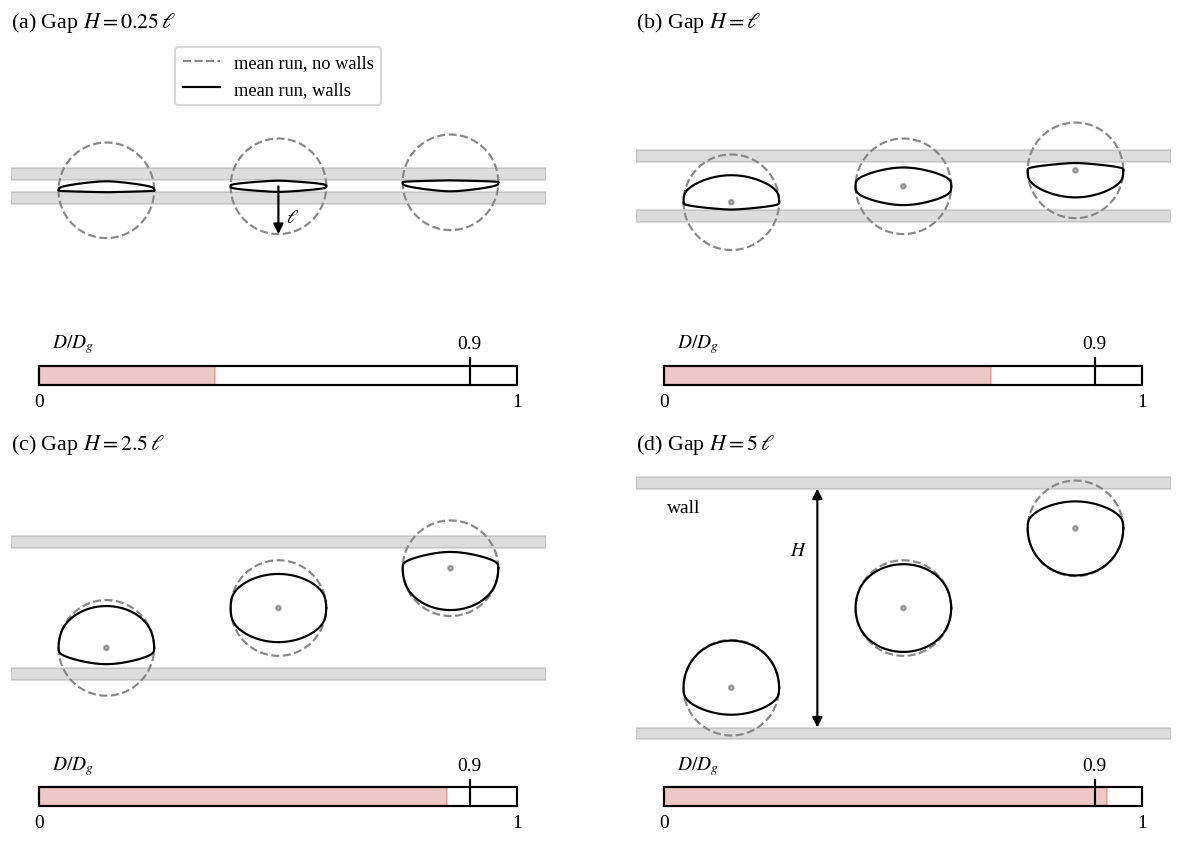

**Problem.** A dilute vapour diffuses through a carrier gas along a slit between two parallel walls a distance $H$ apart. Without walls its diffusivity is $D_g$; in the slit it is $D$. The data sheet comes from a kinetic model with isotropic gas scattering and diffuse re-emission at the walls, for a slit much longer than $H$ and the mean free path $\ell$. Each outline shows, by direction, how far a molecule travels on average from its starting point before it meets the gas or a wall.

1. Find a simple correction to $D=D_g$ for wide gaps.
2. For which gaps is $D$ at least $0.9\,D_g$, and how far down does the correction work?
3. Trimethylaluminium diffuses in nitrogen at 573 K and 760 Torr, where a hard-sphere estimate gives $D_g=0.2413\ \mathrm{cm^2/s}$. The mean thermal speed is $\bar v=410\ \mathrm{m/s}$. What is the narrowest slit in which $D_g$ will do, by the same criterion?

**Solution 1: a loss that stays near the walls**

Start with the lower left outline in (d). It is cut back on the side facing the nearby wall, while its upper half almost follows the dashed circle. The wall's influence reaches only a few $\ell$ into the gas. Widening an already wide slit adds undisturbed gas in the middle and leaves the two wall layers as they were, so the fractional loss should vary as $\ell/H$.

The bars test this. Compare the white remainder in (c) with that in (d): doubling the gap halves it. In (c) it is about 0.15 of the full length, at $H=2.5\,\ell$, so the coefficient is $0.15\times2.5\approx0.38$.

Theory gives the exact number. Let $\mu$ be the cosine between a molecule's direction and the wall normal. Averaged over starting heights in a wide slit, the run in that direction is shortened by the fraction $\mu\ell/H$. Transport along the slit weights directions by $1-\mu^2$, so

$$\frac{D}{D_g}\simeq1-\frac{\ell}{H}\,\frac{\int_0^1\mu(1-\mu^2)\,d\mu}{\int_0^1(1-\mu^2)\,d\mu}
=1-\frac{3\ell}{8H}.$$

An unweighted average over directions would give $1/2$ in place of $3/8$. The mean run therefore suffers more than the diffusivity does: walls shorten most the runs that point at them, and those contribute least to motion along the slit.

**Solution 2: the range**

Setting the loss to 0.1 gives

$$H=\frac{3\ell}{8\times0.1}=3.75\,\ell .$$

This falls between (c) and (d), and the fills end on opposite sides of the 0.9 mark, as they should.

Now push the correction down to $H=\ell$. It predicts $D/D_g=0.625$. Find that position on the bar in (b): the fill runs past it, so the formula is too pessimistic, though by less than a tenth of the true value. The reason is geometric. The formula adds up each wall's influence over an unlimited depth of gas, but the slit contains only the first $H$ of that depth. The rest of the subtracted loss belongs to molecules that would lie behind the opposite wall.

In (a) this overcounting is fatal: the formula gives $1-1.5=-0.5$. The outlines show what keeps the real diffusivity well above zero. Their left and right tips still reach the dashed circles, because a molecule flying parallel to the walls never meets them.

| Gap | Adequate expression |
|---|---|
| $H\ge3.75\,\ell$ | $D=D_g$, at most 11% too high |
| $\ell\le H<3.75\,\ell$ | $D=D_g(1-3\ell/8H)$, less than 10% too low |
| $H<\ell$ | the full average below |

$$\frac{D}{D_g}=\frac32\int_0^1(1-\mu^2)\left[1-\frac{\mu\ell}{H}\left(1-e^{-H/(\mu\ell)}\right)\right]d\mu$$

**Solution 3: choosing the right $\ell$**

The model's mean free path is defined through the diffusivity, $D_g=\bar v\ell/3$. Hence

$$\ell=\frac{3\times0.2413\times10^{-4}\ \mathrm{m^2/s}}{410\ \mathrm{m/s}}=0.177\ \text{µm},$$

and the narrowest slit is $3.75\times0.177\approx0.66$ µm.

The definition matters here. A heavy trimethylaluminium molecule keeps much of its velocity when it hits a light nitrogen molecule, so it takes several collisions to forget its direction. The same hard spheres collide about every 0.056 µm at this pressure. Putting that distance into the criterion would approve a slit of 0.21 µm. In terms of the diffusive $\ell$, such a slit has $H\approx1.2\,\ell$: its bar would look much like the one in (b), well short of the mark.

For a self-limiting coating whose sharp front advances by diffusion, the tolerance is kinder still. At fixed gap and exposure the coated depth varies as $\sqrt D$. At the 0.66 µm limit, using $D_g$ therefore overestimates the depth by only $1/\sqrt{0.9}-1\approx5\%$.